# Thickness of the non-evaporating film at a heated contact line

A wetting coolant that meets a heated chip surface leaves a thin liquid film beyond the edge of its meniscus. The attraction of the wall holds this liquid back, and the superheat drives it into the vapour. The two effects balance at the thickness

$$
d_0=\left[\frac{A\,T_v}{6\pi\,\rho_l\,h_{fg}\,(T_w-T_v)}\right]^{1/3}.
$$

Two derivations follow. The first minimises a free energy. The second uses the balance of forces in a tall column together with the slope of the vapour-pressure curve.

## Premises and conventions

The wall is smooth oxidised silicon at the absolute temperature $T_w$. It carries a flat film of thickness $d$, made of a pure liquid with density $\rho_l$. Above the film is the pure vapour of the same liquid at pressure $p_v$.

The temperature $T_v$ is defined by the vapour pressure: it is the temperature at which bulk liquid with a flat surface coexists with vapour at $p_v$,

$$
p_{sat}(T_v)=p_v .
$$

The superheat is $\Delta T=T_w-T_v>0$. The latent heat $h_{fg}>0$ is the enthalpy of the vapour minus that of the liquid, per unit mass.

The vapour is taken to conduct no heat away from the film. A film that does not evaporate then carries no heat flux, so there is no temperature drop across it. Its surface, and the vapour next to it, are at $T_w$.

The action of the wall on the film is expressed by the disjoining pressure

$$
\Pi(d)=\frac{A}{6\pi d^3},\qquad A>0 .
$$

Its sign is fixed by the relation

$$
p_l=p_v-\Pi(d),
$$

where $p_l$ is the pressure of a bulk liquid, at the same temperature and height, that could be connected to the film without any flow between them. A positive $\Pi$ thus means that the film draws liquid in. With this convention a wetting film has positive $A$. In the other convention, where a positive Hamaker constant $A_H$ means that the film tends to thin, $A=-A_H$.

## First derivation: minimum of the free energy

The wall temperature $T_w$ and the vapour pressure $p_v$ are held fixed. Under these conditions a spontaneous change lowers the Gibbs free energy of film and vapour together. The task is to write this energy as a function of $d$ and to find its minimum.

### Step 1: the energy due to the wall

Connect the film to a bulk liquid at temperature $T_w$ and pressure $p_v$ through a small reversible pump. When the film thins by $\mathrm{d}x$, a liquid volume $\mathrm{d}x$ per unit area leaves it at pressure $p_l$. The pump raises this liquid to $p_v$, which costs the work

$$
(p_v-p_l)\,\mathrm{d}x=\Pi(x)\,\mathrm{d}x .
$$

Thinning a very thick film down to $d$ therefore costs, per unit area,

$$
W(d)=\int_d^\infty \frac{A}{6\pi x^3}\,\mathrm{d}x=\frac{A}{12\pi d^2}.
$$

This is the energy of the film in excess of the same mass of bulk liquid and of the energies of two well-separated surfaces.

### Step 2: the cost of being liquid above $T_v$

Let $g_l$ and $g_v$ be the Gibbs free energies per unit mass of bulk liquid and vapour, both at pressure $p_v$. They are equal at $T_v$, by the definition of $T_v$. Their difference at $T_w$ follows from the Gibbs–Helmholtz relation at constant pressure,

$$
\frac{\partial}{\partial T}\left(\frac{g_l-g_v}{T}\right)=-\frac{h_l-h_v}{T^2}=\frac{h_{fg}}{T^2}.
$$

The last step uses $h_l-h_v=-h_{fg}$. Take $h_{fg}$ as constant between $T_v$ and $T_w$ and integrate:

$$
\frac{g_l-g_v}{T_w}\bigg|_{T_w}
=h_{fg}\left(\frac1{T_v}-\frac1{T_w}\right).
$$

Multiplication by $T_w$ gives

$$
g_l-g_v=h_{fg}\,\frac{T_w-T_v}{T_v}=\frac{h_{fg}\,\Delta T}{T_v}.
$$

The difference is positive, so bulk liquid on the heated wall would lower its free energy by evaporating. The denominator is $T_v$, and with constant $h_{fg}$ no expansion in $\Delta T$ was needed to obtain it.

### Step 3: the total and its minimum

The film contains the mass $\rho_l d$ per unit area. Relative to this mass in the vapour, the free energy per unit area is

$$
\varphi(d)=\gamma_{sl}+\gamma_{lv}+\frac{A}{12\pi d^2}+\rho_l\,d\,\frac{h_{fg}\,\Delta T}{T_v}.
$$

The energies $\gamma_{sl}$ of the solid–liquid surface and $\gamma_{lv}$ of the liquid–vapour surface do not depend on $d$. The third term favours a thick film and the fourth a thin one. The derivative is

$$
\varphi'(d)=-\frac{A}{6\pi d^3}+\frac{\rho_l h_{fg}\,\Delta T}{T_v}.
$$

Setting it to zero gives

$$
\frac{A}{6\pi d_0^3}=\frac{\rho_l h_{fg}\,\Delta T}{T_v},
$$

and solving for $d_0$ gives the stated result. The second derivative,

$$
\varphi''(d)=\frac{A}{2\pi d^4},
$$

is positive for $A>0$, so the stationary point is a minimum.

### Step 4: the direction of evaporation

Dividing $\varphi'$ by $\rho_l$ gives the free energy released per unit mass that evaporates from a film whose surface is at $T_w$:

$$
\frac{\varphi'(d)}{\rho_l}=\frac{h_{fg}\,\Delta T}{T_v}\left[1-\left(\frac{d_0}{d}\right)^3\right].
$$

For $d>d_0$ the bracket is positive and the film evaporates. For $d<d_0$ it is negative and vapour condenses. A film that starts thick therefore thins towards $d_0$, where evaporation stops. At $d=2d_0$ the bracket is $7/8$, so the wall has removed one eighth of the driving force that acts on bulk liquid.

### Step 5: film or dry wall

The same energy function tells when the film is favoured over a bare wall. Inserting $d_0$ gives

$$
\varphi(d_0)=\gamma_{sl}+\gamma_{lv}+\frac{A}{4\pi d_0^2}.
$$

A dry wall has the energy $\gamma_{sv}$ per unit area. The film has the lower energy if

$$
\gamma_{sv}-\gamma_{sl}-\gamma_{lv}>\frac{A}{4\pi d_0^2}.
$$

The right side grows with superheat as $\Delta T^{2/3}$, because $d_0$ varies as $\Delta T^{-1/3}$.

## Second derivation: an isothermal column

This route uses neither a free energy nor a chemical potential. It constructs a situation in which the film is known to be at rest, and reads off its thickness from hydrostatics.

### Step 1: the column

Imagine a tall closed vessel at the uniform temperature $T_w$. A pool of the liquid covers its floor. One vertical wall is the same oxidised silicon as in the device, and a film climbs it from the pool. A uniform gravitational acceleration $g$ acts downwards. Its value is free, and it will cancel.

Once the vessel has come to rest, no height can show net evaporation. Otherwise vapour would form at one height and condense at another, and liquid would return along the wall. A turbine in this lasting circulation would deliver work from a single heat bath, which the second law forbids.

Whether a patch of film evaporates depends on its local state: the wall, the temperature, the vapour pressure and the thickness. Gravity acts along the wall and is not part of this local state. Somewhere on the wall the vapour pressure equals the device pressure $p_v$. The thickness at that height is therefore the thickness at which the film in the device stops evaporating.

### Step 2: two hydrostatic balances

At the pool surface the vapour pressure is $p_{sat}(T_w)$, which exceeds $p_v$ because $T_w>T_v$. Let $H$ be the height at which it has dropped to $p_v$, and let $\rho_v$ be the density of saturated vapour at $T_v$. To first order in $\Delta T$,

$$
p_{sat}(T_w)-p_v=\rho_v\,gH .
$$

The pool surface is flat and far thicker liquid lies beneath it, so $\Pi=0$ there and the liquid pressure equals the vapour pressure. Along the film the liquid pressure falls with the liquid density:

$$
p_l(H)=p_{sat}(T_w)-\rho_l\,gH .
$$

Subtracting this from $p_v=p_{sat}(T_w)-\rho_v gH$ gives the disjoining pressure at height $H$:

$$
\Pi(d_0)=p_v-p_l(H)=(\rho_l-\rho_v)\,gH .
$$

Eliminating $gH$ between the two balances leaves

$$
\Pi(d_0)=\frac{\rho_l-\rho_v}{\rho_v}\,\bigl[p_{sat}(T_w)-p_v\bigr].
$$

### Step 3: the slope of the vapour-pressure curve

The Clapeyron equation holds for bulk liquid and vapour that coexist across a flat surface. With the specific volumes $1/\rho_v$ and $1/\rho_l$ it gives, to first order in $\Delta T$,

$$
p_{sat}(T_w)-p_v=\frac{h_{fg}\,\Delta T}{T_v\left(1/\rho_v-1/\rho_l\right)}
=\frac{\rho_l\,\rho_v}{\rho_l-\rho_v}\,\frac{h_{fg}\,\Delta T}{T_v}.
$$

Insert this into the last line of Step 2. The factors $\rho_l-\rho_v$ and $\rho_v$ cancel:

$$
\Pi(d_0)=\frac{\rho_l h_{fg}\,\Delta T}{T_v}.
$$

With $\Pi(d_0)=A/(6\pi d_0^3)$ this is again the stated result. The vapour density has dropped out without being neglected against the liquid density.

### Step 4: removing the curvature of the film

The film in the column thins with height $z$, so its surface is slightly curved, whereas the device film is flat. From $\Pi=(\rho_l-\rho_v)gz$ its profile, before any correction for curvature, is

$$
d(z)=\left[\frac{A}{6\pi(\rho_l-\rho_v)\,g z}\right]^{1/3},
\qquad
\frac{\mathrm{d}^2d}{\mathrm{d}z^2}=\frac{4}{9}\,\frac{d}{z^2}.
$$

The product $gH$ is fixed by the superheat. At the height $H$ the second derivative is therefore

$$
\frac{4}{9}\,\frac{d_0}{H^2}=\frac{4\,d_0\,g^2}{9\,(gH)^2},
$$

which vanishes as $g\to0$. The slope $-d_0/(3H)$ vanishes too. For small slope the capillary pressure is the surface tension times the second derivative, so it disappears in the same limit. A weak enough gravity in a tall enough column reproduces the flat film.

### Step 5: a check with an ideal vapour

The linear pressure drop in Step 2 can be replaced by the barometric law of an ideal vapour with specific gas constant $r$:

$$
gH=r\,T_w\ln\frac{p_{sat}(T_w)}{p_v}.
$$

The difference of liquid and vapour pressure at $H$ then becomes

$$
\Pi(d_0)=\rho_l\,r\,T_w\ln\frac{p_{sat}(T_w)}{p_v}-\bigl[p_{sat}(T_w)-p_v\bigr].
$$

Differentiate with respect to $T_w$ at $T_w=T_v$. With $1/\rho_v=rT_v/p_v$ and the Clapeyron slope,

$$
\frac{\mathrm{d}\Pi}{\mathrm{d}T_w}
=\left(\frac{\rho_l}{\rho_v}-1\right)\frac{\mathrm{d}p_{sat}}{\mathrm{d}T}
=\frac{\rho_l h_{fg}}{T_v}.
$$

The first-order term is the one found above.

### Step 6: the direction of evaporation

A film thicker than $d_0$ rests at a lower height in the column, where the vapour pressure is higher than $p_v$. Exposed to vapour at $p_v$, it faces less pressure than it needs to stay at rest, and it evaporates. A film thinner than $d_0$ belongs to a greater height and gains liquid by condensation.

## What each route assumes

Both routes share these premises:

- The disjoining pressure follows $A/(6\pi d^3)$ with positive $A$ down to $d_0$, and $A$ is taken at $T_w$.
- The wall is smooth and uniform, and the film is flat.
- The liquid and its vapour are one pure substance.
- The film surface is at $T_w$, and the vapour pressure is $p_{sat}(T_v)$.
- The liquid density is constant.

Beyond these, the routes differ:

| | Free-energy route | Column route |
|---|---|---|
| Balance used | minimum of free energy at fixed $T_w$ and $p_v$ | hydrostatics in liquid and vapour |
| Thermal input | Gibbs–Helmholtz relation | Clapeyron equation |
| Superheat | $h_{fg}$ constant from $T_v$ to $T_w$ at pressure $p_v$ | first order in $\Delta T$ |
| Vapour density | does not enter | enters and cancels |
| Special premise | reversible thinning defines $W(d)$ | evaporation depends on the local state; $g\to0$ |

If $h_{fg}$ varies smoothly with temperature, the free-energy route also gives the result to first order in $\Delta T$, with $h_{fg}$ taken at $T_v$.

## Numbers for a model coolant on oxidised silicon

Take a model dielectric coolant at a superheat of 2 K. Its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $A$, coolant on oxidised silicon | 10⁻²⁰ J |
| $T_v$ | 330 K |
| $\rho_l$ | 1400 kg/m³ |
| $h_{fg}$ | 100000 J/kg |
| $\rho_v$, for the column | 10 kg/m³ |

The results below belong to this model.

**Balance pressure.** The superheat is balanced by a disjoining pressure of

$$
\Pi(d_0)=\frac{\rho_l h_{fg}\,\Delta T}{T_v},
$$

which is 8.48 × 10⁵ Pa.

**Film thickness.** The cube root gives $d_0$ = 0.855 nm.

Film thickness $d$ is varied in the plot of the two thickness-dependent terms of $\varphi(d)$ and their sum, with the superheat held at 2 K and the other model parameters as in the table above. The wall term falls with thickness and the superheat term rises, so their sum has a minimum, which lies at $d_0$.

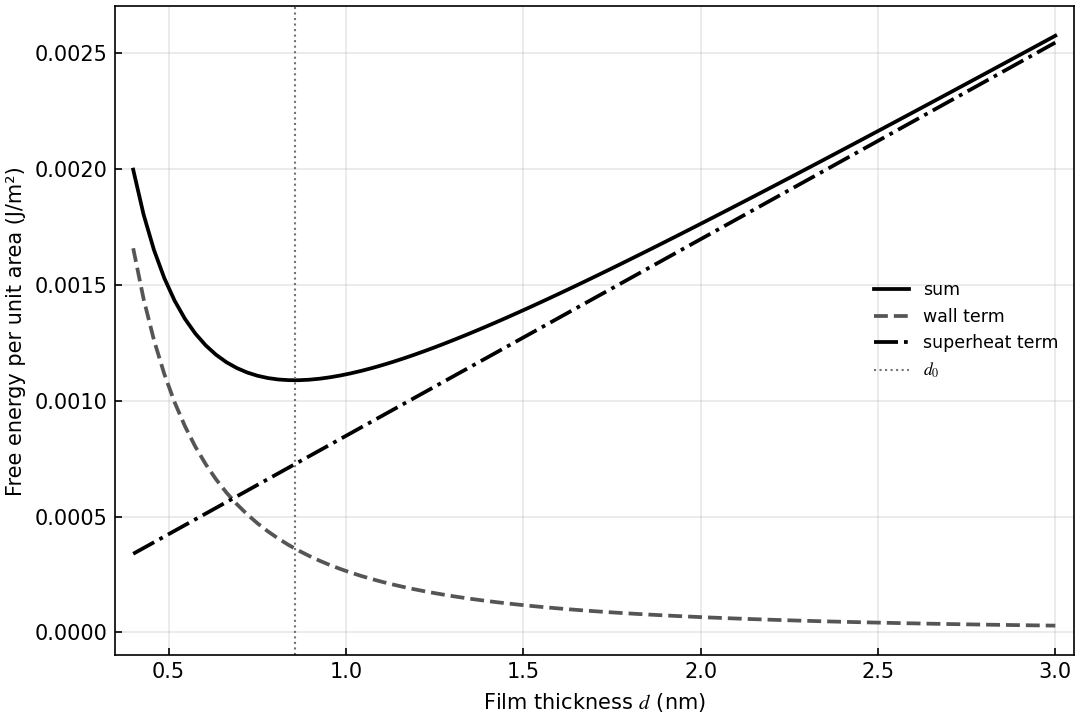

**Dry wall.** The film has a lower energy than the bare wall if $\gamma_{sv}-\gamma_{sl}-\gamma_{lv}$ exceeds 0.00109 J/m².

**Column.** The saturation pressure at $T_w$ exceeds $p_v$ by 6100 Pa to first order. For a chosen $g$ of 9.81 m/s² the matching height is $H$ = 62.2 m. Halving $g$ doubles $H$ and leaves $\Pi(d_0)$ unchanged.

The thickness varies as the inverse cube root of the superheat, so a factor of eight in $\Delta T$ changes $d_0$ by a factor of two:

| Superheat (K) | $d_0$ (nm) |
|---|---|
| 0.25 | 1.71 |
| 2 | 0.855 |
| 16 | 0.428 |

Since the film at $d_0$ does not evaporate, it removes no latent heat from the chip. Under the premise of a non-conducting vapour, no heat leaves the silicon through this film.

## Two exercises

**1. Superheat for a given film.** At what superheat does the model film come to rest at 2 nm?

Solve the balance for the superheat:

$$
\Delta T=\frac{A\,T_v}{6\pi\rho_l h_{fg}\,d_0^3}.
$$

The answer is 0.156 K.

**2. Wall attraction from a thickness.** Suppose a reading of 1 nm is given for the resting film at a superheat of 2 K, with the other model parameters unchanged except $A$. Which $A$ follows?

Solve for $A$:

$$
A=\frac{6\pi\rho_l h_{fg}\,\Delta T\,d_0^3}{T_v}.
$$

The answer is 1.60 × 10⁻²⁰ J. Because $A$ varies as $d_0^3$, a small relative error in the thickness appears three times as large in $A$. Conversely, a small relative error in $A$ appears in $d_0$ reduced to one third.